# Lloyd's mirror: predicting how the fringe visibility responds to a change

## The question

A Lloyd's mirror prints a grating of period $\Lambda$ = 200 nm on a wafer of diameter $D$ = 100 mm. The source is a single-frequency laser of vacuum wavelength $\lambda_0$ = 266 nm. Its spectrum, averaged over the exposure, is modelled as one Gaussian line with an assumed full width at half maximum (FWHM) of $\Delta\nu$ = 100 MHz. One rim of the wafer touches the mirror, and the fringe visibility is required to be at least $V_*$ = 0.9 out to the opposite rim. Call this the baseline. All numbers below belong to this model.

Starting from the baseline each time, make one change:

1. Widen the line.
2. Print a finer period.
3. Use a larger wafer.
4. Use a longer wavelength at the same period.
5. Weaken the reflection from the mirror.
6. Make the line Lorentzian at the same FWHM.
7. Fill the space above the wafer with a prism, at the same period.

Does the visibility at the far rim rise or fall, and by how much? What happens to the number of fringes that meet the requirement? At each **Predict**, write down an answer before reading on.

## Premises

- The wafer lies in the plane $z=0$ and the mirror in the plane $x=0$; the mirror edge is the line where they meet. Light fills the corner $x>0$, $z>0$, where the refractive index is 1. Mirror and beam are treated as unbounded, and the wafer reflects nothing.
- The incident light is a uniform plane wave with wave vector $-k(\sin\theta,0,\cos\theta)$, where $k=2\pi\nu/c$. The angle $\theta$, measured from the wafer normal, is the same for every frequency $\nu$.
- The electric field points along $y$, parallel to both surfaces. The mirror multiplies its amplitude by $-r$, with $0<r\le1$ independent of frequency. The baseline mirror is a perfect conductor, $r=1$.
- The light is stationary, and the exposure is long enough for different frequencies to add in intensity.
- The line is narrow, $\Delta\nu\ll\nu_0=c/\lambda_0$, and integrals over the detuning $u=\nu-\nu_0$ are taken over the whole real axis.

## Building the result

### The path difference at a given fringe

Reflection reverses the $x$ component of the wave vector. For one frequency the field on the wafer is therefore proportional to $e^{-ikx\sin\theta}-r\,e^{ikx\sin\theta}$. With $I_0$ the intensity of the incident wave alone, the squared modulus gives

$$I_\nu(x)=I_0\left[1+r^2-2r\cos(2\pi\nu\tau)\right],\qquad \tau=\frac{2x\sin\theta}{c}.\tag{1}$$

Here $\tau$ is the delay between the direct and the reflected wave, and $c\tau$ is their path difference. At the centre frequency the pattern has the period

$$\Lambda=\frac{\lambda_0}{2\sin\theta}.\tag{2}$$

The minus sign of the reflection puts a dark fringe at the mirror edge. Define the fringe order $m=x/\Lambda$, so that the dark fringes have $m=0,1,2,\dots$

> **Predict.** The angle is increased to make the grating finer. Does the path difference at the $m$-th dark fringe grow, shrink or stay the same?

It stays the same. The path difference per unit distance grows as $\sin\theta$, but the fringe moves towards the edge as $1/\sin\theta$. Inserting $x=m\Lambda$ in (1) and using (2),

$$c\tau=m\lambda_0,\qquad \tau=\frac{m}{\nu_0}.\tag{3}$$

### The average over the line

> **Predict.** Every frequency in the line draws its own set of fringes. Where do these sets agree, and which combination of $m$, $\Delta\nu$ and $\nu_0$ measures their disagreement elsewhere?

They agree at the mirror edge, where $\tau=0$ for all of them. At order $m$ the component with detuning $u$ has the phase $2\pi m(1+u/\nu_0)$, so its pattern has slipped by $mu/\nu_0$ periods. The slip between the two half-maximum components, counted in periods, is

$$\varepsilon=\Delta\nu\,\tau=m\frac{\Delta\nu}{\nu_0}=m\frac{\Delta\lambda}{\lambda_0},\tag{4}$$

where the width in wavelength is defined by $\Delta\lambda=\lambda_0^2\Delta\nu/c$. Expect clear fringes for $\varepsilon\ll1$ and washed-out fringes once $\varepsilon$ approaches 1.

To calculate the fading, weight (1) with the Gaussian line of unit area,

$$S(u)=\frac{2}{\Delta\nu}\sqrt{\frac{\ln2}{\pi}}\,\exp\left(-\frac{4\ln2\;u^2}{\Delta\nu^2}\right).$$

Expand $\cos[2\pi(\nu_0+u)\tau]$ by the addition theorem. The term containing $\sin(2\pi u\tau)$ integrates to zero because $S$ is even, which leaves

$$I=I_0\left[1+r^2-2r\,g\cos(2\pi m)\right],\qquad g=\int_{-\infty}^{\infty}S(u)\cos(2\pi u\tau)\,du.\tag{5}$$

The Gaussian integral $\int_{-\infty}^{\infty}e^{-au^2}\cos(bu)\,du=\sqrt{\pi/a}\,e^{-b^2/4a}$, with $a=4\ln2/\Delta\nu^2$ and $b=2\pi\tau$, gives $g=\exp[-(\pi\Delta\nu\,\tau)^2/(4\ln2)]$.

The pattern (5) oscillates between the envelopes $I_\pm=I_0(1+r^2\pm2rg)$. Define the visibility as $V=(I_+-I_-)/(I_++I_-)$. With (4),

$$V=V_0\,e^{-Q},\qquad Q=\frac{(\pi m\,\Delta\lambda/\lambda_0)^2}{4\ln2},\qquad V_0=\frac{2r}{1+r^2}.\tag{6}$$

For the perfect mirror $V_0=1$. The period does not appear in (6): under the premises above, the $m$-th fringe has the same visibility whatever the period.

### The fringe count

> **Predict.** If the relative linewidth is halved, by what factor does the number of usable fringes change?

It doubles, because (6) contains $m$ and $\Delta\lambda/\lambda_0$ as a product. Setting $V=V_*$, with $V_*<V_0$, and solving for the order gives

$$m_*=\frac{2}{\pi}\sqrt{\ln2\;\ln\frac{V_0}{V_*}}\;\frac{\lambda_0}{\Delta\lambda},\qquad x_*=m_*\Lambda.\tag{7}$$

Call $m_*$ the coherence-limited fringe count and $x_*$ the reach. The far rim has the order $M=D/\Lambda$, so the wafer meets the requirement if $M\le m_*$, or equivalently $D\le x_*$.

## The baseline and a rule for changes

The baseline has $\theta$ = 41.7° and $\Delta\lambda$ = 0.0236 pm. The far rim lies at $M$ = 5.00 × 10⁵, where the delay is 0.444 ns and the slip is $\varepsilon_b$ = 0.0444. Equation (6) gives the rim exponent $Q_b$ = 0.00701 and the rim visibility $V_b$ = 0.9930. Equation (7) gives $m_*$ = 1.94 × 10⁶ and a reach of 388 mm, so the requirement is met.

By (6), the exponent at the rim scales as

$$Q\propto\left(\frac{D}{\Lambda}\,\frac{\Delta\lambda}{\lambda_0}\right)^2=\left(\frac{D\,\lambda_0\,\Delta\nu}{\Lambda\,c}\right)^2.\tag{8}$$

If a change multiplies this exponent by $f$ and leaves $V_0=1$, the new rim visibility is $V_b^{\,f}$. Call $1-V$ the loss. Since $Q-Q^2/2\le1-e^{-Q}\le Q$ for $Q\ge0$, the quick estimate $fQ_b$ overstates the loss by at most $(fQ_b)^2/2$. For each change, find $f$ by reasoning first and then calculate.

## Change 1: a wider line

The FWHM is increased tenfold, to an assumed 1000 MHz.

> **Predict.** The baseline loss is 0.698 %. Does it also increase tenfold?

**Reasoning.** The slip increases tenfold, so the visibility falls. For the Gaussian line the exponent in (6) is quadratic in the slip. Hence $f$ = 100, and the loss grows much more than tenfold. The new exponent is close to $\ln2$, so expect a rim visibility of about one half. The count, which is inversely proportional to the width, should fall to a tenth.

**Calculation.** Equation (6) gives $Q$ = 0.701 and $V$ = 0.4963. Equation (7) gives $m_*$ = 1.94 × 10⁵ and a reach of 38.8 mm. The part of the wafer farther than this from the mirror fails the requirement.

## Change 2: a finer period

The mirror and wafer are turned together until the period is 160 nm.

> **Predict.** The period is absent from (6). Does the rim visibility therefore stay the same?

**Reasoning.** It falls. Equation (6) is independent of the period at a fixed order, whereas the rim is a fixed position. More fringes now fit between the edge and the rim, so the rim has a higher order. By (8), $f$ is the square of the old period over the new one, $f$ = 1.56, and the estimated loss is 1.09 %. The count should stay the same, while the reach shrinks in proportion to the period.

**Calculation.** The angle becomes 56.2° and the rim order 6.25 × 10⁵, which gives $V$ = 0.9891. The count is still 1.94 × 10⁶, and the reach is 310 mm.

> **Predict.** Can any further increase of the angle make this wafer fail?

No. Since $\sin\theta<1$, the rim delay in (1) stays below $2D/c$. At that limiting delay the visibility is 0.9843, which still exceeds $V_*$.

## Change 3: a larger wafer

The diameter is tripled to 300 mm, with one rim still touching the mirror.

> **Predict.** Which of the rim visibility, the count and the reach will change?

**Reasoning.** The light pattern is the same as before, so the count and the reach are unchanged. The rim samples that pattern three times as far out. Its slip triples, $f=9$, and the estimated loss is 6.31 %. The new diameter is still below the baseline reach, so the wafer should pass.

**Calculation.** The rim order is 1.50 × 10⁶, the exponent is 0.0631, and $V$ = 0.9389. The loss of 6.11 % lies slightly below the estimate, as the bound on $1-e^{-Q}$ requires, and the wafer passes.

## Change 4: a longer wavelength

The wavelength is raised to 355 nm, and the angle is reset to 62.6° to keep the period. The new laser is specified as having "the same linewidth".

> **Predict.** Is that enough information to give the sign of the effect?

**Reasoning.** It is not. The rim order $M$ is unchanged, so the response depends on the relative width $\Delta\lambda/\lambda_0=\Delta\nu/\nu_0$, and there are two readings.

(a) If $\Delta\nu$ is kept, the same frequency spread is divided by a lower centre frequency. The slip grows in proportion to $\lambda_0$ and the visibility falls. The factor $f$ is the square of the new wavelength over the old one, 1.78.

(b) If $\Delta\lambda$ is kept, the same wavelength spread is divided by a longer wavelength. The slip shrinks as $1/\lambda_0$ and the visibility rises. The factor is the reciprocal of that in (a), 0.561.

**Calculation.** Case (a) gives $V$ = 0.9876 and $m_*$ = 1.45 × 10⁶. Case (b) gives $V$ = 0.9961 and $m_*$ = 2.59 × 10⁶. The two results lie on opposite sides of the baseline because they describe different lasers: the line in (b) has a frequency width of 56.1 MHz, against 100 MHz in (a).

## Change 5: a weaker reflection

The amplitude factor of the mirror is lowered to an assumed $r$ = 0.8.

> **Predict.** Does the visibility fall by the same fraction as the reflected amplitude? Does the count change, although the spectrum does not?

**Reasoning.** The exponent $Q$ does not contain $r$, so $f=1$ and every fringe loses the same fraction of its visibility through $V_0$. The dark fringe at the edge now retains the amplitude $1-r$, and its intensity is the square of that. From (6),

$$1-V_0=\frac{(1-r)^2}{1+r^2}.$$

For $r$ near 1 this is about $(1-r)^2/2$, here 2 %, well below the fractional drop in amplitude. The count should nevertheless fall, because the fringes start closer to $V_*$ and the allowed exponent $\ln(V_0/V_*)$ is smaller.

**Calculation.** The edge visibility is $V_0$ = 0.9756, lower than before by 2.44 %, and the rim visibility is 0.9688. The allowed exponent falls from 0.105 to 0.0807. By (7) the count becomes 1.70 × 10⁶, a drop of 12.5 %. The count thus changes by a larger fraction than the visibility does.

## Change 6: a Lorentzian line

The FWHM is kept, but the line is replaced by the unit-area Lorentzian

$$S_L(u)=\frac{\Delta\nu/2\pi}{u^2+\Delta\nu^2/4}.$$

> **Predict.** The slip $\varepsilon$ between the half-maximum components is unchanged. Is the rim visibility unchanged too?

**Reasoning.** Equation (5) still holds, since $S_L$ is even, but the Gaussian exponent in (6) does not. The Lorentzian wings fall as $1/u^2$. Components with $|u|>1/(4\tau)$ have slipped by more than a quarter period, and integrating $S_L$ over them gives their share of the light as $(2/\pi)\arctan(2\varepsilon)$. For small $\varepsilon$ this is about $4\varepsilon/\pi$, which is of first order in the slip, whereas the Gaussian loss is of second order. Expect the loss to grow by a factor of order $1/\varepsilon_b$ = 23.

**Calculation.** Write $g$ as the integral of $S_L(u)\,e^{2\pi iu\tau}$. For $\tau>0$, close the contour in the upper half plane, around the pole at $u=i\Delta\nu/2$. The residue theorem gives, for $r=1$,

$$V=e^{-\pi\varepsilon},\qquad m_*=\frac{\ln(1/V_*)}{\pi}\,\frac{\lambda_0}{\Delta\lambda}.\tag{9}$$

The rim exponent is multiplied by $f=4\ln2/(\pi\varepsilon_b)$ = 19.9, and the rim visibility falls to 0.8699. The count is 3.78 × 10⁵ and the reach is 75.6 mm, so the wafer fails at an unchanged FWHM.

> **Predict.** Is the Lorentzian worse at every order?

No. The exponents $\pi\varepsilon$ and $(\pi\varepsilon)^2/(4\ln2)$ cross at $\pi\varepsilon=4\ln2$, where both visibilities are $1/16$. Beyond that slip the Lorentzian gives the higher visibility. For any requirement $V_*>1/16$ it gives the smaller count.

The distance $x$ from the mirror edge is varied in the logarithmic plot of the loss $1-V$, which compares the baseline with changes 1, 2, 5 and 6, each made alone at $\lambda_0$ = 266 nm. While the loss is small, it grows as $x^2$ for the Gaussian line with a perfect mirror but as $x$ for the Lorentzian, and the weaker reflection puts a floor of 2.44 % under it. Each curve crosses the allowed loss of 10 % at its reach $x_*$, and only the wider line and the Lorentzian do so before the far rim at 100 mm.

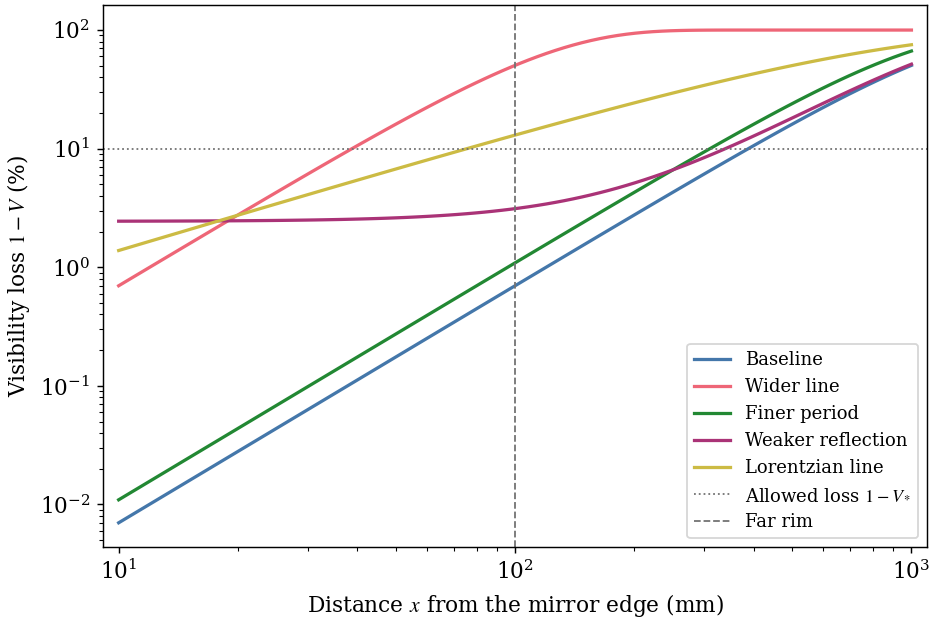

## Change 7: a prism above the wafer

A transparent prism fills the corner. Its entrance face is perpendicular to the beam and transmits all frequencies of the line equally, so they still share one direction. The mirror keeps $r=1$ and the wafer remains non-reflecting.

The prism has an assumed index $n_0$ = 1.5 at the centre frequency and an assumed group index $n_g=d(\nu n)/d\nu$ = 1.6. Take $\nu n(\nu)=\nu_0n_0+n_gu$ across the line. The angle inside the prism is set to 26.3°, which keeps the period $\Lambda=\lambda_0/(2n_0\sin\theta)$ at its baseline value.

> **Predict.** Optical paths in the prism are $n_0$ times the geometrical ones. Is $f=n_0^2$?

**Reasoning.** It is not. Keeping the period reduces $\sin\theta$ by the factor $n_0$, so the optical path difference at the $m$-th fringe is again $m\lambda_0$. A prism without dispersion, $n_g=n_0$, would therefore change nothing. Here $n_g>n_0$, so the index rises with frequency. The relative spread of wavenumbers exceeds the relative spread of frequencies by the factor $n_g/n_0$. Expect a lower visibility, with $f=(n_g/n_0)^2$ = 1.14.

**Calculation.** The phase in (1) becomes

$$\frac{4\pi\nu\,n(\nu)\,x\sin\theta}{c}=2\pi m+2\pi u\tau_g,\qquad \tau_g=\frac{2n_gx\sin\theta}{c}=\frac{n_g}{n_0}\,\frac{m}{\nu_0}.$$

The average (5) goes through with $\tau_g$ in place of $\tau$. The exponent in (6) is multiplied by $(n_g/n_0)^2$, and the count in (7) is divided by $n_g/n_0$. The rim visibility is 0.9921, the count is 1.82 × 10⁶, and the reach is 364 mm.

## Comparing and combining the changes

| Case | Factor $f$ | Rim visibility | Count $m_*$ | Reach (mm) | Requirement met? |
|---|---|---|---|---|---|
| Baseline | 1 | 0.9930 | 1.94 × 10⁶ | 388 | yes |
| 1. Wider line | 100 | 0.4963 | 1.94 × 10⁵ | 38.8 | no |
| 2. Finer period | 1.56 | 0.9891 | 1.94 × 10⁶ | 310 | yes |
| 3. Larger wafer | 9 | 0.9389 | 1.94 × 10⁶ | 388 | yes |
| 4a. Longer wavelength, same $\Delta\nu$ | 1.78 | 0.9876 | 1.45 × 10⁶ | 291 | yes |
| 4b. Longer wavelength, same $\Delta\lambda$ | 0.561 | 0.9961 | 2.59 × 10⁶ | 518 | yes |
| 5. Weaker reflection | 1 | 0.9688 | 1.70 × 10⁶ | 339 | yes |
| 6. Lorentzian line | 19.9 | 0.8699 | 3.78 × 10⁵ | 75.6 | no |
| 7. Prism | 1.14 | 0.9921 | 1.82 × 10⁶ | 364 | yes |

> **Predict.** Changes 2, 3 and 7 each pass when made alone. Do 2 and 3 pass together? What if the prism is added, with the finer period kept?

For a Gaussian line these changes enter the exponent as separate factors, so their values of $f$ multiply. With $V_0=1$ the requirement holds as long as the product does not exceed

$$f_*=\frac{\ln(1/V_*)}{Q_b},$$

which is 15.0. Changes 2 and 3 together give $f$ = 14.1 and pass, with $V$ = 0.9062. Adding the prism gives $f$ = 16.0 and fails, with $V$ = 0.8940. Since the exponent is proportional to $\Delta\nu^2$, multiplying the linewidth by $\sqrt{f_*/f}$ restores the requirement: the three changes together need a FWHM of at most 96.9 MHz.